\section{Thermal parameters from the dispersion of the output conductance}
\label{app:selfheating}

\subsection{Electrothermal model}

A fully depleted silicon-on-insulator transistor on a buried oxide of thickness 25 nm is held at a constant gate voltage, with its source grounded. The drain voltage is $V$, the drain current into the device is $I$, and the gate current is zero. One temperature $T$ describes the channel. For small changes about the bias point,
\begin{equation}
\delta I = g\,\delta V + a\,\delta T ,
\qquad
g=\left(\frac{\partial I}{\partial V}\right)_T ,
\qquad
a=\left(\frac{\partial I}{\partial T}\right)_V .
\label{eq:current}
\end{equation}
Here $g$ is the isothermal output conductance. The dissipated power is $P=IV$, so $\delta P=I\,\delta V+V\,\delta I$.

Small signals vary as $e^{+j2\pi ft}$. At a fixed chuck temperature, $\delta T=Z(f)\,\delta P$ defines the thermal impedance $Z$. Inserting this in Eq.~\eqref{eq:current} and collecting the terms in $\delta I$ gives the output admittance
\begin{equation}
Y(f)=\frac{\delta I}{\delta V}
=\frac{g+aZ(f)I}{1-aZ(f)V} .
\label{eq:admittance}
\end{equation}
A lossless capacitance in parallel with the channel adds an imaginary term to the measured admittance and no heat. The real part therefore remains that of Eq.~\eqref{eq:admittance}.

The heat path is taken to have one pole, $Z=R_{\rm th}/(1+j2\pi f\tau)$, with thermal resistance $R_{\rm th}$ and thermal time constant $\tau$. With the loop gain $u=aR_{\rm th}V$, Eq.~\eqref{eq:admittance} becomes
\begin{equation}
Y(f)=g+\frac{D}{1+jf/f_{\rm c}},
\qquad
D=G_0-g,
\qquad
f_{\rm c}=\frac{1-u}{2\pi\tau},
\label{eq:pole}
\end{equation}
where
\begin{equation}
G_0=\frac{g+aR_{\rm th}I}{1-u}
\label{eq:dc}
\end{equation}
is the static conductance. At constant voltages a temperature disturbance $\theta$ changes the power by $Va\theta$ and obeys $\tau\,d\theta/dt=-(1-u)\theta$. The bias point is thermally stable for $u<1$, and a negative $a$ moves the electrical corner above $1/(2\pi\tau)$.

The real part that enters the inversion is
\begin{equation}
G(f)=\operatorname{Re}Y(f)=g+\frac{D}{1+(f/f_{\rm c})^2}.
\label{eq:real}
\end{equation}
It depends on $a$ and $R_{\rm th}$ through their product. A second kind of measurement is needed to separate them. The temperature rise at fixed power is taken as independent of the chuck temperature $T_0$. When $T_0$ is changed at constant $V$, the channel temperature then follows as $\delta T=\delta T_0+R_{\rm th}V\,\delta I$. With $\delta I=a\,\delta T$, the static temperature slope is
\begin{equation}
b=\frac{dI}{dT_0}=\frac{a}{1-u}.
\label{eq:chuck}
\end{equation}

\subsection{Readings}

The readings below were made for this exercise and rounded as data are. At $V=$ 1.0 V and $T_0=$ 300 K the drain current is 12.000 mA. At the same voltages it is 12.140 mA for a chuck temperature of 290 K and 11.860 mA for 310 K. The current is taken as linear in $T_0$ over this interval. The real part of the output admittance at 300 K is as follows.

\begin{center}
\begin{tabular}{ccc}
\hline
Reading & $f$ (MHz) & $G$ (mS) \\
\hline
1 & 0.1 & 1.026 \\
2 & 3 & 1.534 \\
3 & 100 & 1.998 \\
4 & 6 & 1.820 \\
\hline
\end{tabular}
\end{center}

Each conductance has a standard error $\sigma_G=$ 0.003 mS and each current a standard error $\sigma_I=$ 0.001 mA. All these errors are independent. Voltages, frequencies and chuck temperatures are taken as free of error. Readings 1 to 3 determine the three parameters of Eq.~\eqref{eq:real}, and reading 4 is kept for a test.

\subsection{Inversion}

Let $q_i=f_i^2$ and $Q=f_{\rm c}^2$. Equation~\eqref{eq:real} gives
\begin{equation}
G_i-G_1=-\frac{DQ(q_i-q_1)}{(Q+q_1)(Q+q_i)},
\qquad i=2,3 .
\label{eq:difference}
\end{equation}
Dividing the expression for $i=2$ by that for $i=3$ removes $D$ and leaves a linear equation for $Q$, whose solution is
\begin{equation}
Q=\frac{q_3(q_2-q_1)(G_3-G_1)-q_2(q_3-q_1)(G_2-G_1)}
{(q_3-q_1)(G_2-G_1)-(q_2-q_1)(G_3-G_1)} .
\label{eq:corner}
\end{equation}
The other two parameters follow as
\begin{equation}
D=-\frac{(G_3-G_1)(Q+q_1)(Q+q_3)}{Q(q_3-q_1)},
\qquad
g=G_1-\frac{DQ}{Q+q_1}.
\label{eq:step}
\end{equation}
The readings give $f_{\rm c}=$ 2.87 MHz, $-D=$ 0.974 mS, $g=$ 2.00 mS and $G_0=$ 1.02 mS.

Solving Eq.~\eqref{eq:dc} for $aR_{\rm th}$ and multiplying by $V$ yields
\begin{equation}
u=\frac{VD}{I+VG_0},
\qquad
1-u=\frac{I+Vg}{I+VG_0}.
\label{eq:loop}
\end{equation}
Combined with Eqs.~\eqref{eq:pole} and \eqref{eq:chuck}, this gives the remaining parameters:
\begin{equation}
a=b(1-u),
\qquad
R_{\rm th}=\frac{D}{b\,(I+Vg)},
\qquad
\tau=\frac{1-u}{2\pi f_{\rm c}} .
\label{eq:parameters}
\end{equation}
The outer chuck temperatures give $-b=$ 0.0140 mA/K, and Eq.~\eqref{eq:loop} gives $-u=$ 0.0748. The thermal capacitance of the one-pole path is $C_{\rm th}=\tau/R_{\rm th}$.

\subsection{Propagation of errors}

To first order, the errors of the readings follow from the differential of Eq.~\eqref{eq:real}. With $s_i=Q/(Q+q_i)$,
\begin{equation}
\frac{\delta G_i}{D}
=\frac{\delta g}{D}+s_i\frac{\delta D}{D}
+2s_i(1-s_i)\frac{\delta f_{\rm c}}{f_{\rm c}},
\qquad i=1,2,3 .
\label{eq:jacobian}
\end{equation}
These three equations have the form $\delta\mathbf G/D=M\mathbf p$, with $\mathbf p=(\delta g/D,\ \delta D/D,\ \delta f_{\rm c}/f_{\rm c})^{\mathsf T}$. Row $i$ of $M$ is $(1,\ s_i,\ 2s_i(1-s_i))$. Hence $\mathbf p=M^{-1}\delta\mathbf G/D$.

Let $w=u/(1-u)=VD/(I+Vg)$. Taking logarithmic differentials of Eq.~\eqref{eq:parameters} gives
\begin{align}
\frac{\delta R_{\rm th}}{R_{\rm th}}
&=(-w,\ 1,\ 0)\,\mathbf p-\frac{\delta b}{b}-\frac{\delta I}{I+Vg},
\label{eq:errorR}\\
\frac{\delta\tau}{\tau}
&=(uw,\ -u,\ -1)\,\mathbf p+\frac{u\,\delta I}{I+Vg},
\label{eq:errortau}\\
\frac{\delta a}{a}
&=(uw,\ -u,\ 0)\,\mathbf p+\frac{\delta b}{b}+\frac{u\,\delta I}{I+Vg}.
\label{eq:errora}
\end{align}
For a parameter whose row vector is $\mathbf r$, the conductance readings contribute the relative variance
\begin{equation}
\left(\frac{\sigma_G}{D}\right)^2
\mathbf r\,M^{-1}(M^{-1})^{\mathsf T}\mathbf r^{\mathsf T}.
\label{eq:variance}
\end{equation}
The slope $b$ is the difference of two independent currents divided by the temperature interval $\Delta T_0$, so $\sigma_b=\sqrt2\,\sigma_I/\Delta T_0$. The bias current at 300 K is a third independent reading. The squares of the $\delta b$ and $\delta I$ terms are therefore added to Eq.~\eqref{eq:variance}.

The errors of $R_{\rm th}$ and $\tau$ are correlated, because both contain $\mathbf p$ and $\delta I$. For $C_{\rm th}$, Eq.~\eqref{eq:errorR} is subtracted from Eq.~\eqref{eq:errortau} before squaring. The inferred values and their standard errors are as follows.

\begin{center}
\begin{tabular}{lccc}
\hline
Parameter & Value & Standard error & Unit \\
\hline
$g$ & 1.999 & 0.003 & mS \\
$-a$ & 0.01505 & 0.00008 & mA/K \\
$R_{\rm th}$ & 4.970 & 0.033 & K/mW \\
$\tau$ & 59.68 & 0.45 & ns \\
$C_{\rm th}$ & 12.01 & 0.12 & pJ/K \\
\hline
\end{tabular}
\end{center}

The relative error of $R_{\rm th}$ is 0.66\%. The conductance readings contribute 0.42\% and the temperature slope 0.51\%, so the slope is the larger source. The time constant does not contain $b$, and its relative error is 0.76\%.

The choice of the middle frequency follows from the limit $f_1\to0$, $f_3\to\infty$, in which $s_1=1$ and $s_3=0$. Solving Eq.~\eqref{eq:jacobian} with $s=s_2$ then gives
\begin{equation}
\left(\frac{\sigma_{f_{\rm c}}}{f_{\rm c}}\right)^2
=\left(\frac{\sigma_G}{D}\right)^2
\frac{1+s^2+(1-s)^2}{4s^2(1-s)^2}.
\label{eq:design}
\end{equation}
On $0<s<1$ the numerator is smallest and the denominator largest at $s=1/2$, which means $f_2=f_{\rm c}$. The smallest relative error of the corner is thus $\sqrt6\,\sigma_G/|D|$ for three readings with these limiting outer frequencies.

\subsection{Test and consequences}

At the fourth frequency, Eq.~\eqref{eq:real} predicts 1.818 mS. The difference between reading and prediction has the variance
\begin{equation}
\sigma_4^2=\sigma_G^2\left[1+\mathbf m_4M^{-1}(M^{-1})^{\mathsf T}\mathbf m_4^{\mathsf T}\right],
\qquad
\mathbf m_4=(1,\ s_4,\ 2s_4(1-s_4)).
\label{eq:fourth}
\end{equation}
The first term comes from the fourth reading and the second from the fitted parameters. The difference is 0.0022 mS and $\sigma_4$ is 0.0038 mS. The fourth reading agrees with the one-pole model within one standard error.

The test of the one-pole model with the fourth reading is illustrated by the real part $G$ of the output admittance from Eq.~\eqref{eq:real}, plotted against frequency at $V=$ 1.0 V and $T_0=$ 300 K. The curve is determined by readings 1 to 3 and passes through them, and reading 4, which was not used for it, falls on the curve at the scale of the plot. The conductance rises from $G_0=$ 1.02 mS to $g=$ 2.00 mS around the corner frequency $f_{\rm c}$, marked by the vertical line.

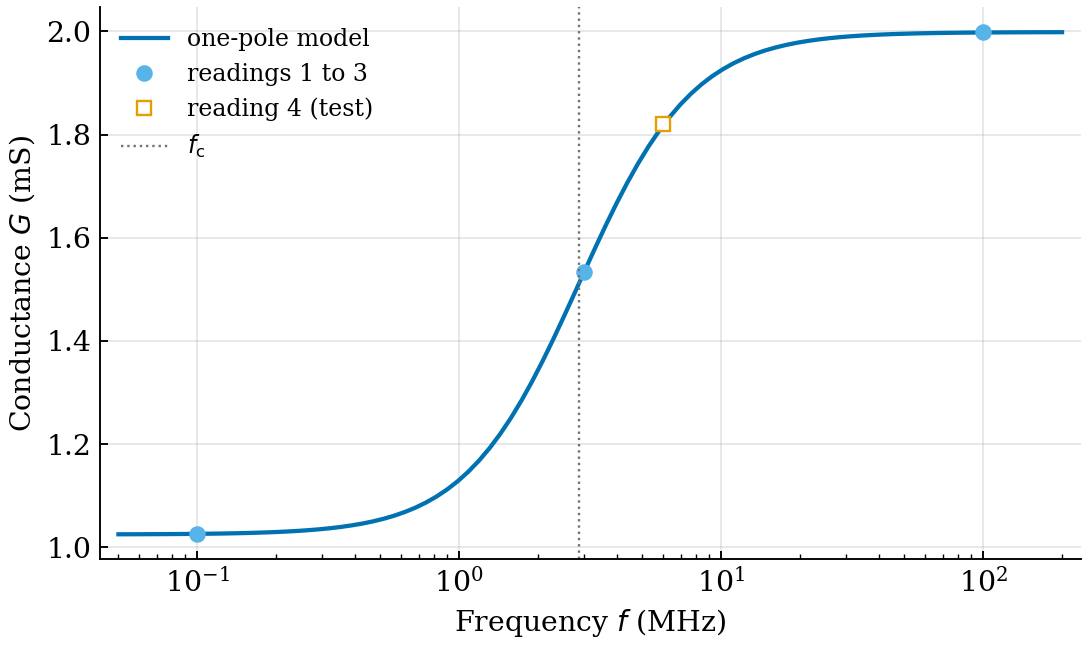

Setting $a=b$ and $\tau=1/(2\pi f_{\rm c})$ would omit the electrothermal feedback. Both magnitudes would then be too small by the factor $1/(1-u)$, a relative shift of 7.0\%. This exceeds five times the standard error of either parameter, so the data resolve the feedback.

If $R_{\rm th}$ is independent of temperature up to the operating point, the static temperature rise is $R_{\rm th}IV=$ 59.6 K. The channel then operates at 360 K.

The thermal resistance can also be expressed as a length. In a slab model, all heat crosses the buried oxide vertically and uniformly, and the oxide carries the whole thermal resistance. With oxide thickness $t$, an assumed thermal conductivity $\kappa=$ 1.4 W/(m\,K) and a given device width $W=$ 20 $\mu$m, the heated length along the channel direction is
\begin{equation}
L_{\rm eff}=\frac{t}{\kappa W R_{\rm th}} .
\label{eq:slab}
\end{equation}
The model gives $L_{\rm eff}=$ 180 nm. For fixed $t$, $\kappa$ and $W$, its relative standard error equals that of $R_{\rm th}$. An error in $\kappa$ changes $L_{\rm eff}$ in inverse proportion and leaves the inferred $R_{\rm th}$ and $\tau$ unchanged.